\section*{Cooperative pair processes: emission shape and quantum-cutting yield}

A cooperative pair process is a single quantum transition in which two ions change their electronic state together. In \emph{pair emission} two excited ions give up one photon. In \emph{one-to-two transfer} an excited donor excites two ions, each of which can then emit a photon; this is quantum cutting.

\paragraph{Conventions and premises.} The ions are identical. Each has a nondegenerate ground level $g$ and a nondegenerate emitting level $e$ of lifetime $\tau$. Rates follow from Fermi's golden rule, for weak coupling and for vibrations that reach thermal equilibrium before a transition occurs. Electronic matrix elements do not depend on the nuclear coordinates (Condon approximation), and every centre has its own vibrational modes. Intensities and yields count photons. Line shapes are functions of energy with unit area, and their convolution is
\begin{equation}
(f_1*f_2)(E)=\int_{-\infty}^{\infty} f_1(E')\,f_2(E-E')\,dE' .
\end{equation}

\subsection*{Problem 1. The spectrum of pair emission}

An electric-dipole transition with moment $\boldsymbol\mu_{ge}$ and line shape $f$ emits photons at the rate $B|\boldsymbol\mu_{ge}|^2E^3f(E)$ per unit energy, where $B$ is taken independent of $E$. Two ions interact through a weak operator $V$, whose shifts of the levels are omitted. The separations of $|ee\rangle$ and of $|gg\rangle$ from every other electronic state of the pair are large compared with the couplings and the vibrational energies.

(a) Show that the transition $|ee\rangle\to|gg\rangle$ with one photon needs the interaction, and find its moment to first order in $V$.

(b) Express the line shape of the pair through that of one ion.

(c) Find its mean and variance, and evaluate it for a Gaussian line and for a one-mode progression.

\paragraph{Solution.} (a) The dipole operator $\boldsymbol\mu=\boldsymbol\mu_1+\boldsymbol\mu_2$ is a sum of one-ion operators. Each term of $\langle gg|\boldsymbol\mu|ee\rangle$ therefore contains the overlap $\langle g|e\rangle=0$ of the other ion, and the moment vanishes. Let $|\nu\rangle$ run over the product states of the two ions, higher levels included. Correcting both states to first order in $V$ gives
\begin{equation}
\mathbf d=\sum_{\nu\ne ee}\frac{\langle gg|\boldsymbol\mu|\nu\rangle\langle\nu|V|ee\rangle}{E_{ee}-E_\nu}
+\sum_{\nu\ne gg}\frac{\langle gg|V|\nu\rangle\langle\nu|\boldsymbol\mu|ee\rangle}{E_{gg}-E_\nu}.
\end{equation}
We consider pairs with $\mathbf d\ne0$. With vibrational energies dropped from the large denominators, the sum over the vibrational states of each intermediate level is a closure sum. In the Condon approximation the transition moment is then the constant $\mathbf d$ times one overlap between initial and final vibrational states for each ion.

(b) Let $v$ label the vibrational states of level $e$, with thermal populations $p_v$, and $u$ those of level $g$. With $E_{vu}$ the energy released in the step $v\to u$, the one-ion line shape is
\begin{equation}\label{eq:f}
f(E)=\sum_{v,u}p_v\,|\langle u|v\rangle|^2\,\delta(E-E_{vu}).
\end{equation}
The two ions have separate modes, so their populations multiply, their overlaps multiply and their released energies add:
\begin{equation}
F(E)=\sum_{v,u}\sum_{v',u'}p_vp_{v'}|\langle u|v\rangle|^2|\langle u'|v'\rangle|^2\,\delta(E-E_{vu}-E_{v'u'}).
\end{equation}
Insert $\delta(E-E_1-E_2)=\int\delta(E'-E_1)\,\delta(E-E'-E_2)\,dE'$. The two double sums separate, each into the form \eqref{eq:f}, and the line shape $F$ and photon spectrum $w$ of the pair are
\begin{equation}\label{eq:conv}
F=f*f,\qquad w(E)=B|\mathbf d|^2E^3\,(f*f)(E).
\end{equation}
The self-convolution thus applies to the line shape. To obtain the pair spectrum from a one-ion photon spectrum, divide by $E^3$, convolve the result with itself and multiply by $E^3$.

(c) By \eqref{eq:conv}, $F$ is the distribution of the sum of two independent energies, each distributed as $f$. Means and variances of independent variables add. If $f$ has mean $E_e$ and variance $\sigma^2$, then $F$ has mean $2E_e$ and variance $2\sigma^2$. For a Gaussian $f$, completing the square gives
\begin{equation}\label{eq:gauss}
F(E)=\frac{1}{\sqrt{4\pi\sigma^2}}\exp\left[-\frac{(E-2E_e)^2}{4\sigma^2}\right].
\end{equation}
The full width at half maximum grows from $W_1=2\sigma\sqrt{2\ln2}$ to $W_2=4\sigma\sqrt{\ln2}=\sqrt2\,W_1$. The maximum of $E^3F(E)$ satisfies $3/E=(E-2E_e)/(2\sigma^2)$, whose positive root is
\begin{equation}\label{eq:peak}
E_{\max}=E_e+\sqrt{E_e^2+6\sigma^2}.
\end{equation}

For one displaced harmonic mode of frequency $\omega$ at zero temperature, $f$ has lines at $E_0-l\hbar\omega$ with weights $e^{-S}S^l/l!$, where $E_0$ is the zero-phonon energy and $S$ the Huang--Rhys factor. By the binomial theorem, the pair line at $2E_0-L\hbar\omega$ has the weight
\begin{equation}
\sum_{l=0}^{L}\frac{e^{-S}S^l}{l!}\,\frac{e^{-S}S^{L-l}}{(L-l)!}=e^{-2S}\frac{(2S)^L}{L!}.
\end{equation}
The pair progression has the same spacing and twice the Huang--Rhys factor.

\subsection*{Problem 2. Intensity and decay of pair emission}

Ions occupy equivalent lattice sites of number density $n_s$. A doubly excited pair on sites $0$ and $j$ emits at the total rate $\gamma_j$, the integral of $w$ over photon energy, and $\Gamma=\sum_{j\ne0}\gamma_j$ is finite.

(a) Find the pair intensity when excited ions of density $N^*$ are distributed independently over the sites.

(b) Find its decay after a short pulse, to lowest order in the $\gamma_j$.

(c) Treat an isolated pair without expanding in $\gamma$, and find the intensity when the excitations are created two at a time.

\paragraph{Solution.} (a) A site holds an excited ion with probability $q=N^*/n_s$. By independence, two given sites both hold one with probability $q^2$. Summing over sites, with a factor $1/2$ so that each pair is counted once, gives the photons emitted per unit volume and time:
\begin{equation}\label{eq:I}
I_2=\frac12\,n_sq^2\sum_{j\ne0}\gamma_j=\frac{\Gamma}{2n_s}\,N^{*2}.
\end{equation}
The one-ion intensity is proportional to $N^*$, so $I_2$ is proportional to its square.

(b) Equation \eqref{eq:I} is already of first order in the $\gamma_j$. To this order the populations are those of ions that decay separately. They stay independent, $N^*(t)=N^*(0)e^{-t/\tau}$, and
\begin{equation}\label{eq:half}
I_2(t)=I_2(0)\,e^{-2t/\tau},\qquad \tau_2=\frac{\tau}{2}.
\end{equation}
The factor 2 arises because the decay of either ion ends the doubly excited state.

(c) The probability $P_{ee}$ that an isolated pair is doubly excited obeys
\begin{equation}
\frac{dP_{ee}}{dt}=-\left(\frac2\tau+\gamma\right)P_{ee},\qquad \tau_2=\frac{\tau}{2+\gamma\tau}.
\end{equation}
The pair emits a cooperative photon with probability $\gamma\tau_2=\gamma\tau/(2+\gamma\tau)$. For an isolated pair, $\tau_2\approx\tau/2$ requires $\gamma\tau\ll2$. If all excitations are created two at a time in such isolated pairs, the initial density of doubly excited pairs is $N^*(0)/2$ and $I_2(0)=\gamma N^*(0)/2$. This intensity is linear in $N^*(0)$, although it decays with the same $\tau_2$. The quadratic law \eqref{eq:I} thus rests on the independence of the excitations.

\subsection*{Problem 3. The rate of one-to-two transfer}

A point donor has a ground level $D$, an excited level $D^*$ and a further level $D'$. Acceptor ions in their ground level lie at distances $r_i$ from it. The coupling has the dipole--dipole distance law, with the orientation and screening factors replaced by constants that are absorbed in real parameters $b_1$ and $b_2$:
\begin{equation}\label{eq:V}
\langle D'e_i|V|D^*g_i\rangle=\frac{b_1}{r_i^3},\qquad
\langle De_i|V|D'g_i\rangle=\frac{b_2}{r_i^3}.
\end{equation}
The transfer is computed from these elements and their conjugates, with no coupling between acceptors and no transfer to a single acceptor. The detuning $\Delta=E(D^*g_i)-E(D'e_i)$ is large in magnitude compared with the couplings and the vibrational energies.

(a) Find the amplitude for exciting ions $i$ and $j$.

(b) Find the total transfer rate.

(c) Evaluate the spectral factor for Gaussian lines.

\paragraph{Solution.} (a) The state $|D^*g_ig_j\rangle$ reaches $|De_ie_j\rangle$ in second order, through $|D'e_ig_j\rangle$ or through $|D'g_ie_j\rangle$. Both paths have the denominator $\Delta$ and end in the same state, so their amplitudes add:
\begin{equation}\label{eq:M}
M_{ij}=\frac1\Delta\left(\frac{b_2}{r_j^3}\frac{b_1}{r_i^3}+\frac{b_2}{r_i^3}\frac{b_1}{r_j^3}\right)=\frac{2b_1b_2}{\Delta\,r_i^3r_j^3}.
\end{equation}
Each step is a dipole transition of the donor. For a donor with inversion symmetry each step reverses the parity, so $b_1b_2\ne0$ would require $D^*$ and $D$ to have equal parity, which forbids dipole emission between them. Since our donor is to emit as well as transfer, it is taken to lack inversion symmetry.

(b) With vibrational energies dropped from $\Delta$, the sum over the vibrational states of the intermediate level is a closure sum. What remains is a product of three overlaps between initial and final vibrational states, one for each centre. Let $f_D$ be the emission line shape of the donor and $f_A$ the absorption line shape of one ion, both built as in \eqref{eq:f} from the thermal populations of the initial level. The donor must release the sum of the energies $E_1$ and $E_2$ that the ions take up. The weighted density of final states is then
\begin{equation}\label{eq:J}
J=\iint f_D(E_1+E_2)f_A(E_1)f_A(E_2)\,dE_1\,dE_2=\int f_D(E)\,(f_A*f_A)(E)\,dE .
\end{equation}
The self-convolution of Problem 1 appears here as the absorption line shape of the pair. The golden rule gives $k_{ij}=(2\pi/\hbar)M_{ij}^2J$. Different pairs lead to orthogonal final states, so their rates add:
\begin{equation}\label{eq:k}
k=C\sum_{i<j}\frac{1}{r_i^6\,r_j^6},\qquad C=\frac{8\pi b_1^2b_2^2}{\hbar\Delta^2}\,J .
\end{equation}
The sum counts each unordered pair of acceptors once, and $C$ has the dimension of length to the twelfth power per time.

(c) Let $f_D$ have mean $E_D$ and variance $\sigma_D^2$, and let $f_A$ have mean $E_a$ and variance $\sigma^2$. By \eqref{eq:gauss}, $f_A*f_A$ is a Gaussian of mean $2E_a$ and variance $2\sigma^2$. The remaining integral in \eqref{eq:J} gives
\begin{equation}\label{eq:JG}
J=\frac{1}{\sqrt{2\pi s^2}}\exp\left[-\frac{(E_D-2E_a)^2}{2s^2}\right],\qquad s^2=\sigma_D^2+2\sigma^2 .
\end{equation}
At fixed widths $J$ is greatest for $E_D=2E_a$.

\subsection*{Problem 4. Random doping}

Each of $Z$ sites around a donor holds an acceptor with probability $x$, independently of the others. The excitation does not migrate, there is no back transfer, and the pumping is so weak that the acceptors are in their ground level. Without acceptors the donor has the lifetime $\tau_D$, and its own decay rates do not depend on $x$.

(a) Find the decay of an ensemble of donors and its initial rate.

(b) Find the transfer efficiency $\eta_{ET}$ and its leading term at small $x$.

(c) Show that $\eta_{ET}$ does not decrease with $x$, and bound it by means of the mean rate.

\paragraph{Solution.} (a) Let $\theta_i$ be 1 if site $i$ is occupied and 0 otherwise. The rate \eqref{eq:k} of one configuration becomes $k=C\sum_{i<j}\theta_i\theta_jr_i^{-6}r_j^{-6}$, now summed over sites. With angle brackets for the average over configurations, the surviving fraction of excited donors is
\begin{equation}\label{eq:P}
P(t)=e^{-t/\tau_D}\left\langle e^{-kt}\right\rangle,\qquad -\frac{dP}{dt}\bigg|_{t=0}=\frac1{\tau_D}+\langle k\rangle .
\end{equation}
For $i\ne j$ independence gives $\langle\theta_i\theta_j\rangle=x^2$. Define the lattice sums $S_p=\sum_ir_i^{-p}$. The square $S_6^2$ contains every unordered pair twice, together with the diagonal terms $S_{12}$. Hence
\begin{equation}\label{eq:mean}
\langle k\rangle=\frac{C}{2}\left(S_6^2-S_{12}\right)x^2 .
\end{equation}
The initial transfer rate is proportional to $x^2$ over the whole range $0\le x\le1$.

(b) A donor with transfer rate $k$ transfers with probability $k/(k+1/\tau_D)$. Averaging, and comparing with the time integral of \eqref{eq:P}, we find
\begin{equation}\label{eq:eta}
\eta_{ET}=\left\langle\frac{k\tau_D}{1+k\tau_D}\right\rangle=1-\frac1{\tau_D}\int_0^\infty P(t)\,dt .
\end{equation}
Configurations with fewer than two acceptors have $k=0$. The configuration in which $i$ and $j$ are occupied and all other sites are empty has probability $x^2(1-x)^{Z-2}$. Those with three or more acceptors contribute in order $x^3$. Therefore
\begin{equation}\label{eq:small}
\eta_{ET}=Ax^2+O(x^3),\qquad A=\sum_{i<j}\frac{k_{ij}\tau_D}{1+k_{ij}\tau_D}.
\end{equation}
Each pair contributes less than 1 to $A$, however fast its transfer is.

(c) Assign to every site an independent random number, uniform between 0 and 1, and occupy the site if that number is below $x$. Raising $x$ then adds acceptors and removes none. No term of $k$ is negative, so neither $k$ nor $\eta_{ET}$ can decrease. The function $y/(1+y)$ is concave for $y\ge0$, and Jensen's inequality gives
\begin{equation}\label{eq:bound}
\eta_{ET}\le\bar\eta=\frac{\langle k\rangle\tau_D}{1+\langle k\rangle\tau_D}.
\end{equation}
Equality holds when all donors have the same rate. For a spread of rates, inserting the initial rate into the single-donor formula overestimates the efficiency.

\subsection*{Problem 5. The quantum-cutting yield}

Every absorbed photon produces one excited donor. Without acceptors the donor emits with probability $\eta_D=k_r\tau_D$, where $k_r$ is its radiative rate. An excited acceptor emits its own photon with probability $\eta_A$, the same for all acceptors, and pair emission is omitted as a loss ($\gamma\tau\to0$). Find the number $\eta$ of emitted photons per absorbed photon and the condition for $\eta>1$.

\paragraph{Solution.} For a donor with transfer rate $k$, the probability of emission is
\begin{equation}
\frac{k_r}{1/\tau_D+k}=\frac{\eta_D}{1+k\tau_D}=\eta_D\left(1-\frac{k\tau_D}{1+k\tau_D}\right).
\end{equation}
With probability $k\tau_D/(1+k\tau_D)$ it transfers instead and creates two excited acceptors, which emit $2\eta_A$ photons on average. Both contributions are linear in the transfer probability, so the average over configurations replaces that probability by $\eta_{ET}$:
\begin{equation}\label{eq:yield}
\eta=\eta_D(1-\eta_{ET})+2\eta_{ET}\,\eta_A .
\end{equation}
The first term is the donor band and the second the acceptor band. The yield is a weighted mean of $\eta_D$ and $2\eta_A$, so it cannot exceed 2. Transfer raises it if $2\eta_A>\eta_D$. Since $\eta_D\le1$, a yield above unity requires both
\begin{equation}\label{eq:thr}
\eta_A>\frac12\qquad\text{and}\qquad\eta_{ET}>\eta_{ET}^{\,c}=\frac{1-\eta_D}{2\eta_A-\eta_D},
\end{equation}
and these two conditions together are sufficient.

\subsection*{Problem 6. From an exciton to two Yb$^{3+}$ ions in a model of Yb-doped CsPbCl$_3$}

Represent the Pb sites by a simple cubic lattice, with Yb$^{3+}$ placed on them at random with probability $x$. The donor is an exciton, treated as a point and bound at one site to a centre without inversion symmetry. It couples to the 6 sites at distance $a$ and the 12 sites at distance $\sqrt2\,a$, and its coupling to more distant sites is set to zero. The premises of Problems 1 to 5 apply, and all line shapes are Gaussian. The following parameters are all assumed, so the results are those of the model and are not data on the material.

\begin{itemize}
\item Lattice spacing: $a=0.56$ nm.
\item Exciton: $E_D=2.7$ eV, $\sigma_D=100$ meV, $\tau_D=50$ ns, $\eta_D=0.5$.
\item Yb$^{3+}$: emission mean $E_e=1.25$ eV, absorption mean $E_a=1.27$ eV, $\sigma=20$ meV for both lines, $\tau=2$ ms, $\eta_A=0.9$.
\item Coupling: $b_1/a^3=b_2/a^3=V_0=10$ meV and $\Delta=-2$ eV.
\end{itemize}

(a) Find the rate $k_0$ of transfer to two nearest neighbours, and $C$.

(b) Find the initial transfer rate, the efficiency and the yield as functions of $x$.

(c) Find the doping at which the yield reaches unity, and the coupling needed for unit yield at $x=0.2$.

(d) Describe the pair emission when the Yb$^{3+}$ ions are excited directly and independently.

\paragraph{Solution.} (a) The mismatch is $E_D-2E_a=0.160$ eV and the combined width is $s=104$ meV. Equation \eqref{eq:JG} gives $J=1.17$ eV$^{-1}$. By \eqref{eq:M}, two nearest neighbours have the amplitude $|M_0|=2V_0^2/|\Delta|=0.100$ meV. Then
\begin{equation}
k_0=\frac{2\pi}{\hbar}M_0^2J=0.112\ \mathrm{ns}^{-1},\qquad C=k_0a^{12}=107\ \mathrm{nm}^{12}\,\mathrm{ms}^{-1}.
\end{equation}
The competition with the exciton's own decay is set by $K=k_0\tau_D=5.60$.

(b) A site of the second shell has $r^{-6}=a^{-6}/8$. With $n$ ions in the first shell and $m$ in the second, counting the three kinds of pairs in \eqref{eq:k} gives
\begin{equation}
k=k_0\,G_{nm},\qquad G_{nm}=\frac{n(n-1)}{2}+\frac{nm}{8}+\frac{m(m-1)}{128}.
\end{equation}
The lattice sums are $a^6S_6=6+12/8$ and $a^{12}S_{12}=6+12/64$, so \eqref{eq:mean} gives the initial rate
\begin{equation}
\langle k\rangle=25.03\,k_0x^2=2.80\,x^2\ \mathrm{ns}^{-1}.
\end{equation}
The occupations of the two shells are independent binomial variables, and \eqref{eq:eta} becomes
\begin{equation}\label{eq:model}
\eta_{ET}=\sum_{n=0}^{6}\sum_{m=0}^{12}\binom6n\binom{12}m x^{n+m}(1-x)^{18-n-m}\frac{KG_{nm}}{1+KG_{nm}}.
\end{equation}
There are 15 pairs of sites within the first shell, 72 mixed pairs and 66 pairs within the second shell, with rates $k_0$, $k_0/8$ and $k_0/64$. The coefficient in \eqref{eq:small} is thus
\begin{equation}
A=\frac{15K}{1+K}+\frac{72K}{8+K}+\frac{66K}{64+K}=47.7.
\end{equation}
Equations \eqref{eq:bound}, \eqref{eq:model} and \eqref{eq:yield} give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$x$ & $\langle k\rangle\tau_D$ & $\bar\eta$ & $\eta_{ET}$ & Yb band $2\eta_{ET}\eta_A$ & $\eta$\\
\hline
0.02 & 0.0561 & 0.053 & 0.017 & 0.030 & 0.522\\
0.05 & 0.350 & 0.260 & 0.087 & 0.157 & 0.613\\
0.1 & 1.40 & 0.584 & 0.258 & 0.464 & 0.835\\
0.2 & 5.61 & 0.849 & 0.585 & 1.052 & 1.260\\
0.3 & 12.6 & 0.927 & 0.790 & 1.423 & 1.527\\
\hline
\end{tabular}
\end{center}

At $x=0.02$ the leading term $Ax^2=0.019$ lies above the full sum, 0.017. At $x=0.1$ the use of $\bar\eta$ in place of $\eta_{ET}$ would give a yield of 1.259, above unity, whereas the average over configurations gives 0.835, below unity.

(c) The assumed $\eta_A$ exceeds $1/2$, and \eqref{eq:thr} gives $\eta_{ET}^{\,c}=0.385$. Solving \eqref{eq:model} for this value gives $x_c=0.136$. Since $\eta_{ET}$ rises with $x$, the model emits more photons than it absorbs for $x>x_c$, and its yield stays below $2\eta_A=1.8$.

The doping $x$ is varied in the figure, which shows the yield \eqref{eq:yield} at fixed $K=5.60$, $\eta_D=0.5$ and $\eta_A=0.9$. Averaged over configurations, the yield rises from $\eta_D$ and crosses unity at $x_c$. The curve with $\bar\eta$ in place of $\eta_{ET}$ lies above it, as \eqref{eq:bound} requires, so the use of the mean rate puts the threshold at too low a doping.

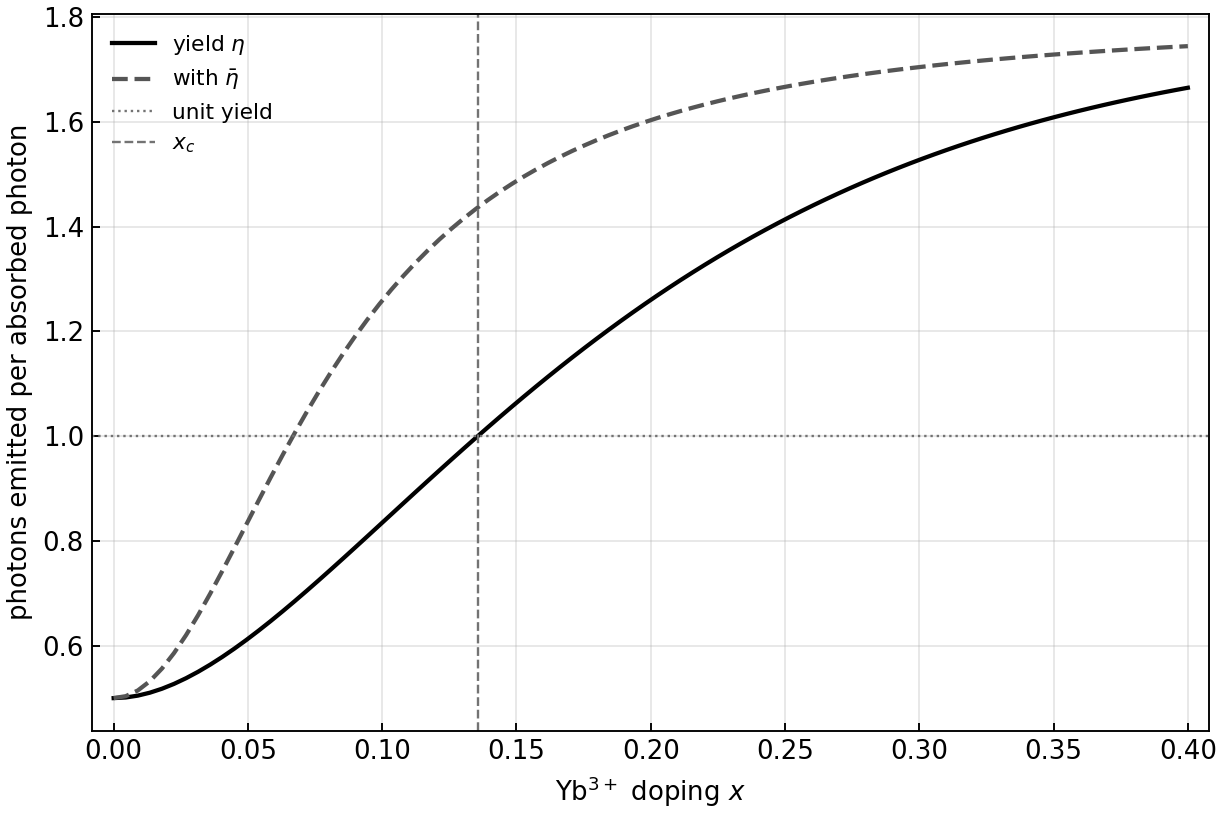

The coupling enters \eqref{eq:model} through $K$, which is proportional to $V_0^4$, and every nonzero term grows with $K$. At $x=0.2$ the threshold is reached for $K=1.41$, that is, for $V_0=7.09$ meV. Halving the assumed coupling divides $K$ by 16 and lowers the yield at this doping from 1.260 to 0.750.

(d) The one-ion line shape is centred at 1.25 eV and has the width $W_1=47.1$ meV. By \eqref{eq:gauss}, the pair line shape is centred at $2E_e=2.50$ eV and has the width $W_2=66.6$ meV. By \eqref{eq:peak}, the factor $E^3$ moves the maximum of the photon spectrum up by 0.96 meV, to an energy that corresponds to a vacuum wavelength of 496 nm. For independent excitation and $\Gamma\tau\ll1$, the intensity of this band is proportional to $N^{*2}$ by \eqref{eq:I}, and by \eqref{eq:half} it decays with the time $\tau/2=1.0$ ms.